**Gap levels of a localised defect potential: level condition, norm, stationarity and density change**

**1. Premises and conventions**

The host crystal has a Hermitian one-electron Hamiltonian H0, bounded from below, whose spectrum has a gap between the valence-band top Ev and the conduction-band bottom Ec. The defect adds a Hermitian operator U, so that H = H0 + U. One spin channel is treated at a time, and U is taken as given and independent of E.

The potential is localised: its range D has finite dimension n and is spanned by orthonormal local orbitals φ1, …, φn. Let P be the projector on D. Then U = PUP, and U has an inverse U⁻¹ within D. A vector in D and its column of coefficients are written with the same letter, and † denotes the Hermitian conjugate.

The Green functions are

G0(z) = (z − H0)⁻¹, G(z) = (z − H)⁻¹. (1)

For a real energy E in the gap, G0(E) exists and is Hermitian. A prime denotes the derivative with respect to energy. Differentiating (E − H0)G0 = 1 gives G0 + (E − H0)G0′ = 0, hence

G0′(E) = −G0(E)². (2)

**2. The level condition**

Let ψ be a bound state with energy E in the gap. The Schrödinger equation reads (E − H0)ψ = Uψ. Multiplication by G0 gives

ψ = G0(E)Uψ. (3)

Since U = PUP, the right side contains ψ through its part in D alone. Call this part c = Pψ. It does not vanish: if it did, Uψ would vanish, and (E − H0)ψ = 0 has no nonzero solution in the gap. Acting with U on (3) gives

M(E)c = 0, M(E) = U − U G0(E) U. (4)

M is a Hermitian n × n matrix in the local basis, so a bound state requires

det[U − U G0(E) U] = 0. (5)

The converse also holds. Let c be a nonzero vector in D with M(E)c = 0, and define ψ = G0(E)Uc. Then Uψ = U G0 U c = Uc, and therefore (E − H0)ψ = Uc = Uψ. So ψ solves the Schrödinger equation. It is nonzero because Uψ = Uc ≠ 0, and its part in D is c because U is invertible there. Equation (5) thus gives all gap levels, and (3) continues each state from D to the whole crystal.

The choice of D as the range of U matters. If the basis contained a vector annihilated by U, the determinant in (5) would vanish at every energy.

**3. Normalisation**

The vector c describes the state inside D, but the norm belongs to the whole crystal. From ψ = G0Uc and the Hermiticity of G0 and U,

⟨ψ|ψ⟩ = c†U G0² U c.

With (2) this becomes

N ≡ ⟨ψ|ψ⟩ = −c†U G0′(E) U c = c†M′(E)c. (6)

The last form follows from (4), since U does not depend on E. The minus sign makes N positive, because G0′ is a negative operator. If c is scaled so that N = 1, the state is normalised over the crystal. The fraction of the state inside D is

w = c†c/N, (7)

and the remaining fraction 1 − w lies outside D.

For a degenerate level the vectors c1, c2, … that solve (4) are chosen so that ck†M′cl = 0 for k ≠ l. The same calculation that gave (6) shows that ⟨ψk|ψl⟩ = ck†M′cl, so the states are then orthogonal in the crystal.

**4. Monotonic eigenvalues of M**

For any nonzero vector χ in D and any energy in the gap,

χ†M′(E)χ = ‖G0(E)Uχ‖² > 0. (8)

Integration from E1 to E2 > E1 gives χ†M(E2)χ > χ†M(E1)χ. By the min-max theorem each ordered eigenvalue of M then rises strictly with E. Each one passes through zero at most once, so the gap holds at most n levels, counted with their degeneracy.

**5. Stationarity**

For a trial vector χ in D define

F(χ, E) = χ†M(E)χ = ⟨χ|U − U G0(E) U|χ⟩. (9)

The trial energy E[χ] is the solution of F(χ, E) = 0 in the gap. By (8), F rises strictly with E, so there is at most one solution. For χ = c it is the level E0.

Take χ = c + ηp, with p a fixed vector in D and η a small real number, and write E[χ] = E0 + δ. The solution exists for small η by the implicit function theorem, since ∂F/∂E = N > 0 at η = 0. Expansion of (9) gives

0 = c†M(E0 + δ)c + 2η Re[p†M(E0 + δ)c] + η² p†M(E0 + δ)p. (10)

Each term is now expanded in δ:

• The first is Nδ + O(δ²), because c†M(E0)c = 0 and c†M′(E0)c = N.
• The second is O(ηδ), because M(E0)c = 0.
• The third is η² p†M(E0)p + O(η²δ).

No term linear in η is left at δ = 0. Hence δ is of order η², and

E[χ] − E0 = −η² p†M(E0)p/N + O(η³). (11)

A first-order error in the trial vector causes a second-order error in the level. The sign of this error is opposite to that of p†M(E0)p. If M(E0) has no negative eigenvalue, the error in (11) is never positive at second order.

The norm has no such protection. Under the same change of vector, c†M′(E0)c changes by 2η Re[p†M′(E0)c] at first order, and this term need not vanish.

**6. Response of the level to a change of U**

Stationarity also gives the first-order response to a change δU within D. Put f = Uχ. Then (9) becomes

F = f†[U⁻¹ − G0(E)]f. (12)

At the solution f = Uc, the functional is stationary in f because U⁻¹ maps f one-to-one on χ. A small change of U therefore acts at first order through U⁻¹ and E alone:

0 = f†δ(U⁻¹)f + N δE0.

From UU⁻¹ = 1 follows δ(U⁻¹) = −U⁻¹ δU U⁻¹. Since U⁻¹f = c,

δE0 = c†δU c/N. (13)

This holds for a nondegenerate level. For a degenerate one it holds within a symmetry row that contains the level once, if δU keeps the symmetry. The norm (6) is thus the denominator of the level shift as well.

**7. Poles of the Green function**

The definitions (1) give G = G0 + G0UG and G = G0 + GUG0. Inserting the second in the first yields

G − G0 = G0(U + UGU)G0. (14)

The bracket can be expressed by M. Within D,

(U − UG0U)(U⁻¹ + PGP) = P + U(G − G0 − G0UG)P = P,

so that

M(z)⁻¹ = U⁻¹ + P G(z) P. (15)

Multiplying by U from both sides gives UM⁻¹U = U + UGU, and (14) becomes

G(z) − G0(z) = G0(z) U M(z)⁻¹ U G0(z). (16)

At a nondegenerate gap level, G has a simple pole with residue |ψ⟩⟨ψ|/N. By (15), M⁻¹ has the residue cc†/N there. Inserted in (16), this returns G0Ucc†UG0/N = |ψ⟩⟨ψ|/N, in agreement with (3) and (6).

**8. Density change from a contour integral**

Let μ be a real energy in the gap that is not a level. Let C be a counterclockwise contour that crosses the real axis at μ and below both spectra. By Cauchy's theorem, (1/2πi)∮G dz is the projector on the states of H below μ, and the same integral over G0 is the projector for the host. The change of the one-particle density operator, with all states below μ filled, is

ΔP = (1/2πi) ∮ [G(z) − G0(z)] dz, (17)

and the density change is Δn(r) = ⟨r|ΔP|r⟩ per spin. With (16), the integrand needs the host Green function and an n × n inverse.

For large |z| on the left arc, G − G0 falls as 1/|z|², so the arc contributes nothing in the limit of infinite radius. The upward line z = μ + iy remains. With K = H − μ and K0 = H0 − μ, the contributions of y and −y combine to

ΔP = −(1/π) ∫ dy [K(K² + y²)⁻¹ − K0(K0² + y²)⁻¹], y from 0 to ∞. (18)

If μ is moved upwards across a nondegenerate level, (17) gains its residue |ψ⟩⟨ψ|/N. For a partly filled level, μ is therefore placed below it, and the residue is added with the occupation number as weight.

The net change in the number of states below μ is the trace of (17). From (16), the cyclic property of the trace and M′ = UG0²U,

Tr(G − G0) = Tr(M⁻¹UG0²U) = Tr(M⁻¹M′) = d ln det M/dz. (19)

Hence Tr ΔP is the change of the phase of det M around C, divided by 2π.

**9. A model of the gallium vacancy in GaP**

The p orbitals of the Ga site transform as the threefold representation t2 of the site group Td. The hybrids of the four P neighbours that point to this site contain one t2 set as well. A defect potential with the full site symmetry does not mix the three t2 rows, so one row suffices.

The assumed model for a row is a semi-infinite chain of orthonormal shells. Shell 1 is the Ga p orbital, shell 2 is the t2 combination on the P neighbours, and Ga-like and P-like shells alternate from there on. With the energy zero at midgap, their energies are +Δ and −Δ. Neighbouring shells are coupled by t.

Write H0 = Δσ + T, where σ is +1 on Ga-like and −1 on P-like shells and T contains the couplings. Since σT = −Tσ,

H0² = Δ² + T². (20)

The spectrum of T is the interval from −2t to 2t. So no host state lies between −Δ and Δ, and the gap is 2Δ.

Let gG and gP be the first diagonal elements of the Green functions of chains that begin with a Ga-like and a P-like shell. Block inversion gives

gG = 1/(E − Δ − t²gP), gP = 1/(E + Δ − t²gG). (21)

With r = t²gG gP, these read (E − Δ)gG = (E + Δ)gP = 1 + r. Their product is r(E² − Δ²)/t² = (1 + r)². The solution that vanishes for |E| → ∞ is

r = (1 − S)/(1 + S), S = √[1 − 4t²/(E² − Δ²)], (22)

with the root of positive real part. In the gap S is real and larger than 1. Since 1 + r = 2/(1 + S), the host elements on shells 1 and 2 follow from block inversion:

G11 = gG = 2/[(E − Δ)(1 + S)],
G12 = t gG gP = (1 − S)/[t(1 + S)],
G22 = gP + t²gP²gG = 4/[(E + Δ)(1 + S)²]. (23)

The vacancy is represented by a positive shift U1 of the Ga orbital, which pushes it out of the gap region, and a positive shift U2 of the P shell. D is spanned by these two shells, and U = diag(U1, U2). From (23), G11G22 − G12² = r/t². Therefore det M = U1U2 Q(E), with

Q(E) = 1 − U1G11 − U2G22 + U1U2(1 − S)/[t²(1 + S)]. (24)

In the gap G11 < 0, so M11 = U1 − U1²G11 is positive. M then has at most one negative eigenvalue. The positive one cannot pass through zero, so a row has at most one gap level. At that level det M = 0 and M11 > 0, so M(E0) has no negative eigenvalue.

The first row of the Schrödinger equation, (E0 − Δ − U1)c1 = t c2, gives the local vector. With c2 = 1,

c1 = t/(E0 − Δ − U1). (25)

For U1 → ∞ the Ga orbital is removed. Division of (24) by U1 then leaves −gG(1 − U2gP) = 0, so the level obeys U2gP(E) = 1.

**10. Numerical illustration**

The compiled band gap of GaP is 2.27 eV at 300 K (Wing 2021), which sets Δ = 1.135 eV. The other parameters are assumed: t = 2 eV, U1 = 20 eV and U2 = 1.5 eV. The results below are those of the model.

*Level.* The zero of (24) lies at E0 = −0.648 eV from midgap, which is 0.487 eV above the valence-band top. With the Ga orbital removed altogether, the level lies 0.582 eV above the valence-band top.

*Norm.* Equation (25) gives c1 = −0.0918 for c2 = 1. The derivative of the host elements (23) in (6) gives N = 1.95. The normalised state has the weight 0.00432 on the Ga orbital and 0.512 on the first P shell. The fraction 0.484 lies outside D. By (13), the weight on the P shell is also the slope dE0/dU2.

*Stationarity.* Let the trial vector have c2 = 1 and an amplitude c1 that is too large in magnitude by a given percentage. Then p = (1, 0), η is the error of c1, and p†Mp = M11. The middle column solves F(χ, E) = 0, and the last one is the leading term of (11).

| Error of c1 (%) | E[χ] − E0 (meV) | Leading term (meV) |
|---|---|---|
| 10 | −3.97 | −4.44 |
| 20 | −14.2 | −17.8 |

Both trial energies lie below E0, as the absence of a negative eigenvalue of M(E0) requires. The leading term grows fourfold when the error doubles.

The trial energy has a flat maximum at E0 and falls below it for either sign of the error; the fall exceeds the leading term when c1 is too small in magnitude and stays short of it when c1 is too large. The figure shows E[χ] − E0 from F(χ, E) = 0 and the leading term of (11) against the error of c1, with c2 = 1, Δ = 1.135 eV, t = 2 eV, U1 = 20 eV and U2 = 1.5 eV held fixed.

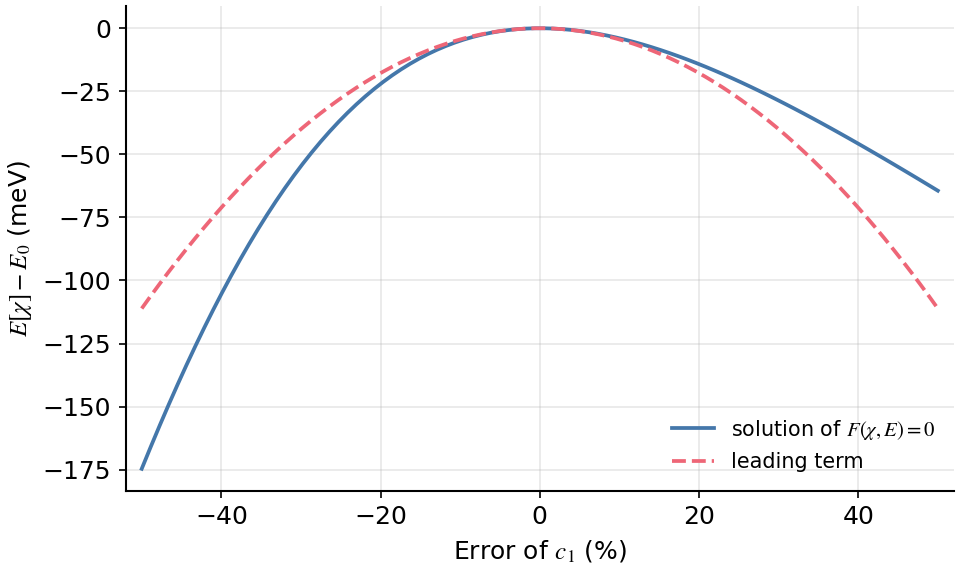

*Density change.* Place μ at midgap, above the level. On the line z = iy, S is real, and (23) and (24) give a positive imaginary part of Q for y > 0. Q tends to 1 for large y, and at y = 0 it has the positive value 4.03. Its phase therefore starts and ends at zero without a turn around the origin. The lower half of the line is the complex conjugate, so Tr ΔP = 0 by (19). The gap level contributes one state to this trace, so the valence band has lost one state per row and spin.

With three rows and two spins, the t2 level holds six electrons, and the valence band has lost six states. Each electron placed in the level adds the density |ψ(r)|²/N, of which the fraction 0.516 belongs to the two shells where U acts.